A charge moving in vacuum parallel to a conducting surface drags its induced surface charge along behind it. In an ohmic conductor of conductivity $\sigma$ whose permittivity, apart from conduction, is the vacuum value $\varepsilon_0$, this charge adjusts within a time of about $2\varepsilon_0/\sigma$. The delay weakens the pull toward the surface and adds a drag. Which conductor brakes the charge most depends on its speed $v$, as calculated here for three thick, flat conductors of this kind at the same distance $d$ from the charge. The model uses a local Ohm's law and neglects electron inertia, retardation and magnetic induction.

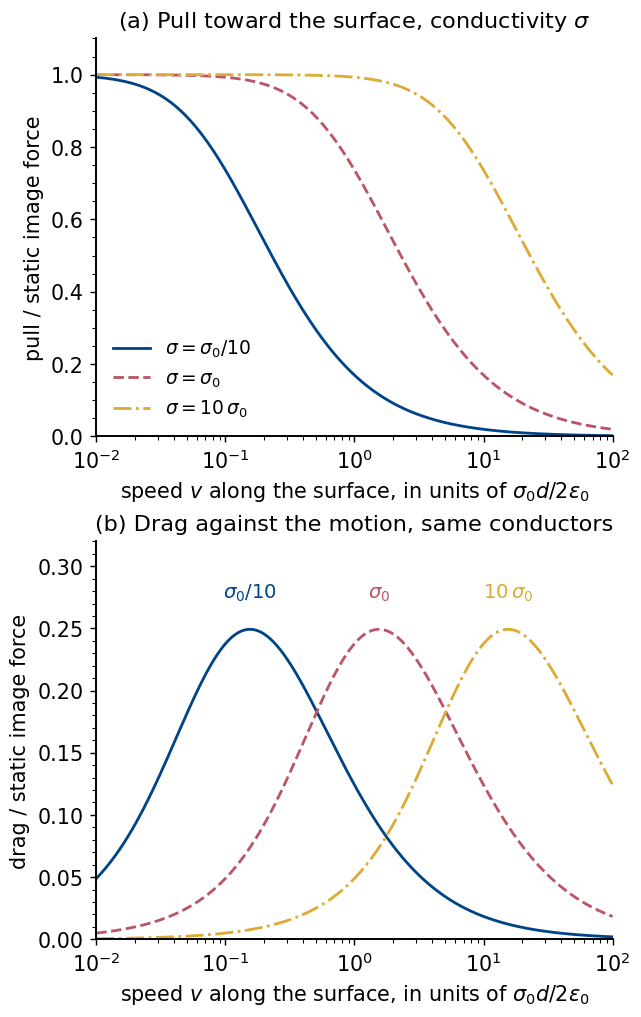

In panel (b), each conductor gives the strongest drag in one range of speed: the poorest (solid) for slow charges, the middle one (dashed) between its crossings with its two neighbours, and the best (dash-dotted) for fast charges. The three maxima are equally high, so changing the conductivity moves the strongest braking to another speed without increasing it. The dashed maximum lies near 1.5 on the speed axis, that is, at $v\approx1.5\,\sigma_0d/2\varepsilon_0$. Since the peak speed scales with $\sigma$, the conductivity that brakes a charge of given speed most is

$$\sigma_{\rm best}\approx\frac{2\varepsilon_0v}{1.5\,d}\approx1.3\,\frac{\varepsilon_0v}{d}.$$

If the aim is the least drag, only two of the three are ever the right choice. The best conductor wins at low speed and the poorest at high speed, with the handover where the solid and dash-dotted curves cross.

At that crossing the two drags are equal, but panel (a) at the same speed shows very different pulls. Above the best conductor the pull is almost the full static image force, because the induced charge nearly keeps up. Above the poorest it is only about a tenth of that, because little charge gathers by conduction before the ion has passed, and there is no bound charge to respond in its place. Where a weak pull matters as well as a weak drag, the poorest of these conductors is therefore preferable even at the crossing.